# Field acceleration in the impact-damage model of low-k breakdown

## Conventions and premises

$E>0$ is the magnitude of the field between two metal lines, $q>0$ the elementary charge, $k$ Boltzmann's constant, and $J>0$ the magnitude of the electron current density. $\ln$ is the natural logarithm. The leakage path is modelled as a straight line in a uniform dielectric of permittivity $\varepsilon=\varepsilon_0\varepsilon_r$ between parallel plane electrodes.

1. **Injection.** Electrons leave the cathode by thermionic emission over a barrier $\Phi$ that the image force lowers by $\Delta$. The remaining barrier satisfies $\Phi-\Delta\gg kT$. Tunnelling and the return of emitted electrons are excluded.
2. **Transport.** Beyond the barrier top the field is uniform and equal to $E$. Electrons move along the field direction. Collisions form a Poisson process in distance with mean free path $L$, independent of energy.
3. **Energy loss.** Every collision, damaging or not, resets the kinetic energy to zero. An electron also starts with zero kinetic energy at the barrier top.
4. **Damage.** A collision creates one permanent defect if the electron arrives with energy at least $W$. Otherwise it creates none.
5. **Steady flux.** Defects and secondary carriers change neither $E$ nor $J$ before failure, and no electrons are lost on the way.
6. **Failure.** The line pair fails when the defect density somewhere on the path reaches a critical value $n_c$.
7. **Constants.** $W$, $L$, $n_c$, $\Phi$ and $\varepsilon$ do not depend on $E$ or $T$.

## Step 1: injected current

An electron at distance $z$ from a plane conductor is attracted by its image at distance $2z$ with the force $q^2/[4\pi\varepsilon(2z)^2]$. Integrating from infinity gives the potential energy $-q^2/(16\pi\varepsilon z)$. With the applied field, the barrier profile is

$$U(z)=\Phi-\frac{q^2}{16\pi\varepsilon z}-qEz .$$

Its maximum follows from

$$\frac{dU}{dz}=\frac{q^2}{16\pi\varepsilon z^2}-qE=0
\quad\Rightarrow\quad
z_m=\sqrt{\frac{q}{16\pi\varepsilon E}} .$$

The second derivative $-q^2/(8\pi\varepsilon z^3)$ is negative, so this is a maximum. At $z_m$ the two subtracted terms are equal, hence

$$\Delta=2qEz_m=\sqrt{\frac{q^3E}{4\pi\varepsilon}}=b\sqrt E,
\qquad b=\sqrt{\frac{q^3}{4\pi\varepsilon}} .$$

The constant $b$ has the dimension of energy divided by the square root of field. Richardson's law with the lowered barrier gives

$$J=A_RT^2\exp\!\left(-\frac{\Phi-b\sqrt E}{kT}\right)
=J_0(T)\exp\!\left(\frac{b\sqrt E}{kT}\right),$$

where $A_R$ is independent of field and temperature, and $J_0=A_RT^2e^{-\Phi/kT}$ is independent of field.

## Step 2: damaging collisions per unit length

Measure $x$ from the barrier top. A collision-free flight of length $y$ supplies the energy $qEy$. Damage therefore requires a free flight of at least

$$d=\frac{W}{qE}.$$

For $x<d$ no electron can have gained $W$, so this region stays undamaged. Now take $x>d$ and count the damaging collisions per unit length, $\alpha$, at $x$. The last restart before $x$ was one of two events:

- **Start at the barrier top.** The electron has flown the whole distance $x$ freely, with probability $e^{-x/L}$. It collides at $x$ with density $1/L$. The contribution is $e^{-x/L}/L$.
- **Collision at $x'$.** Collisions have density $1/L$ at $x'$. The free flight from $x'$ to $x$ ends at $x$ with density $e^{-(x-x')/L}/L$. Damage requires $x'\le x-d$.

The sum is

$$\alpha=\frac{e^{-x/L}}{L}+\int_0^{x-d}\frac{e^{-(x-x')/L}}{L^2}\,dx'
=\frac{e^{-x/L}}{L}+\frac{e^{-d/L}-e^{-x/L}}{L}.$$

The terms in $x$ cancel:

$$\alpha=\frac1L\exp\!\left(-\frac{W}{qLE}\right),\qquad x>d .$$

The damage rate is thus the same at every position beyond $d$. A damaged region exists if the electrode spacing $s$, measured from the barrier top, exceeds $d$.

## Step 3: time to failure

The electron flux is $J/q$ per unit area and time. Multiplying by $\alpha$ gives the number of defects created per unit volume and time:

$$\frac{dn}{dt}=\frac{J}{q}\,\alpha
=\frac{J_0}{qL}\exp\!\left(\frac{b\sqrt E}{kT}-\frac{W}{qLE}\right).$$

Under constant stress the right side does not change with time. Starting from $n=0$, the density grows linearly and reaches $n_c$ at

$$\boxed{\,t_f=C(T)\exp\!\left(\frac{W}{qLE}-\frac{b\sqrt E}{kT}\right),
\qquad C(T)=\frac{qLn_c}{J_0(T)}\,}$$

for $s>W/(qE)$. The prefactor $C$ contains no field. The two terms in the exponent have separate origins: the first is the scarcity of electrons that reach $W$, the second the growth of the injected current.

## Step 4: local field acceleration

Define the local acceleration at fixed temperature as

$$\gamma(E)=-\left(\frac{\partial\ln t_f}{\partial E}\right)_T .$$

Since $\ln C$ is independent of $E$, the two derivatives needed are

$$\frac{\partial}{\partial E}\frac{W}{qLE}=-\frac{W}{qLE^2},
\qquad
\frac{\partial}{\partial E}\frac{b\sqrt E}{kT}=\frac{b}{2kT\sqrt E}.$$

Therefore

$$\boxed{\,\gamma(E)=\frac{W}{qLE^2}+\frac{b}{2kT\sqrt E}
=\frac{W}{qLE^2}+\frac{\Delta}{2kTE}\,}$$

Both terms are positive, so a larger field shortens the life. Differentiating again,

$$\frac{d\gamma}{dE}=-\frac{2W}{qLE^3}-\frac{b}{4kTE^{3/2}}<0 .$$

The acceleration thus falls as the field rises. A value of $\gamma$ has to be quoted together with its field and temperature.

**Which term is larger?** The ratio of the impact term to the injection term is

$$r(E)=\frac{2kTW}{qLb\,E^{3/2}} .$$

It equals one at

$$E_\times=\left(\frac{2kTW}{qLb}\right)^{2/3}=E\,[r(E)]^{2/3}.$$

Below $E_\times$ the impact term is larger; above it the injection term is larger.

## Step 5: extrapolation to a lower field

Let $E'<E$, with $s>W/(qE')$ so that the lifetime formula holds at both fields. The lifetime ratio is

$$\ln\frac{t_f(E')}{t_f(E)}
=\frac{W}{qL}\left(\frac1{E'}-\frac1E\right)
+\frac{b}{kT}\left(\sqrt E-\sqrt{E'}\right).$$

An extrapolation with constant $\gamma(E)$ replaces the right side by $\gamma(E)(E-E')$. Subtract this term by term. For the impact part,

$$\frac{W}{qL}\left[\frac{E-E'}{EE'}-\frac{E-E'}{E^2}\right]
=\frac{W}{qL}\,\frac{(E-E')^2}{E^2E'} .$$

For the injection part, use $E-E'=(\sqrt E-\sqrt{E'})(\sqrt E+\sqrt{E'})$:

$$\frac{b}{kT}(\sqrt E-\sqrt{E'})\left[1-\frac{\sqrt E+\sqrt{E'}}{2\sqrt E}\right]
=\frac{b}{2kT\sqrt E}\,(\sqrt E-\sqrt{E'})^2 .$$

Hence the logarithm of the factor by which the constant-$\gamma$ estimate falls short is

$$\delta=\frac{W}{qL}\frac{(E-E')^2}{E^2E'}
+\frac{b(\sqrt E-\sqrt{E'})^2}{2kT\sqrt E}>0 .$$

Within the model, the constant-$\gamma$ estimate is shorter than the model lifetime at $E'$.

## Step 6: separating the two terms

Let $\gamma_1$ and $\gamma_2$ be the accelerations at the same field and at two temperatures $T_1\ne T_2$. Multiplying the boxed result for $\gamma$ by $T$ gives

$$T\gamma=\frac{W}{qLE^2}\,T+\frac{b}{2k\sqrt E},$$

a straight line in $T$. Its slope yields

$$\frac{W}{qL}=E^2\,\frac{T_2\gamma_2-T_1\gamma_1}{T_2-T_1}.$$

Subtracting the accelerations themselves removes the impact term:

$$b=\frac{2k\sqrt E\,(\gamma_1-\gamma_2)}{1/T_1-1/T_2}.$$

The acceleration fixes the ratio $W/L$, but not $W$ and $L$ separately, because they enter $\gamma$ through this ratio alone.

## Numerical illustration: model of a SiCN cap interface

The stress is $E=$ 3 MV/cm at 125 °C, that is $T=$ 398.15 K. The interface path is a model with these assumed parameters: $W=$ 3 eV, $L=$ 1 nm, $\varepsilon_r=$ 4, $\Phi=$ 1.2 eV and $s=$ 40 nm. The results belong to this model, not to a measured SiCN film.

**Conditions.** The barrier lowering is $\Delta=$ 0.329 eV. The remaining barrier, 0.871 eV, exceeds $20\,kT$. The flight length needed for damage is $d=$ 10 nm, which is less than $s$.

**Acceleration.** Inserting the values in the boxed formula gives

| Quantity | Value |
|---|---|
| Impact term $W/(qLE^2)$ | 3.33 cm/MV |
| Injection term $\Delta/(2kTE)$ | 1.60 cm/MV |
| Local acceleration $\gamma$ | 4.93 cm/MV |
| Field of equal terms $E_\times$ | 4.90 MV/cm |

The stress field lies below $E_\times$, so the impact term is the larger one.

**Lower field.** Take $E'=$ 2 MV/cm at the same temperature. The required flight length becomes 15 nm, still less than $s$. The model lifetime grows by a factor of 861. Constant $\gamma$ gives a factor of 138. The constant-$\gamma$ estimate is therefore too short by a factor of $e^\delta=$ 6.22.

The lifetime ratio $t_f(E')/t_f(E)$ is plotted on a logarithmic scale against the lower field $E'$, with $E=$ 3 MV/cm, $T=$ 398.15 K and the interface parameters above held fixed. The model curve and the constant-$\gamma$ line touch at $E'=E$ with the same slope. Toward lower fields the model curve steepens, so the constant-$\gamma$ estimate falls short by a growing factor.

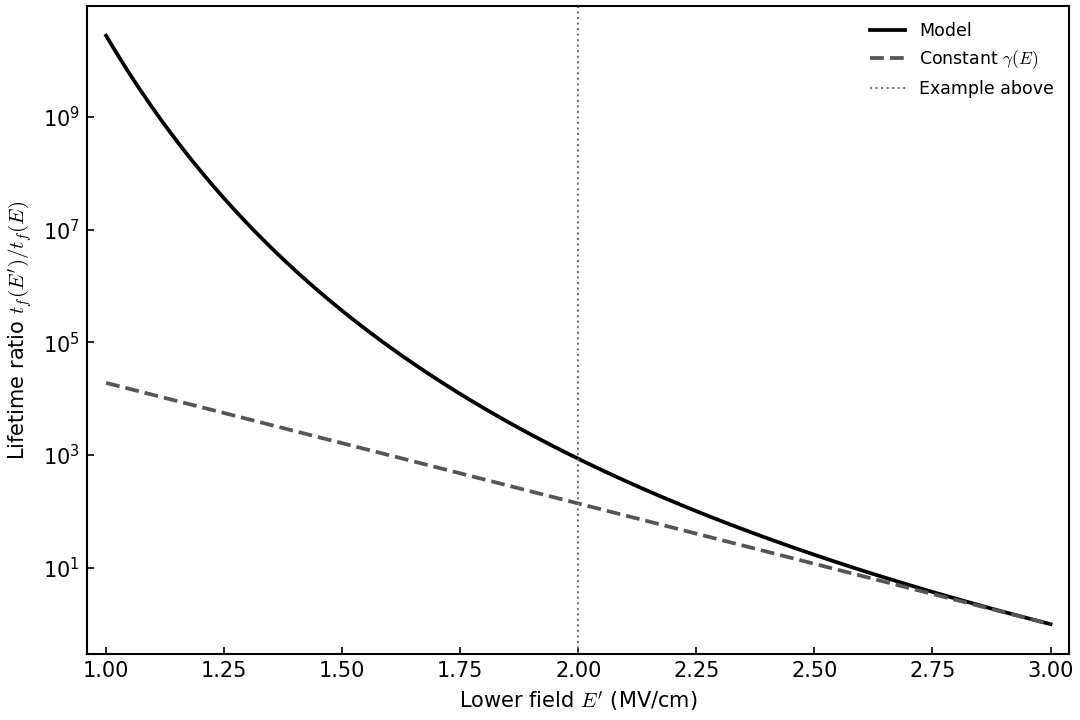

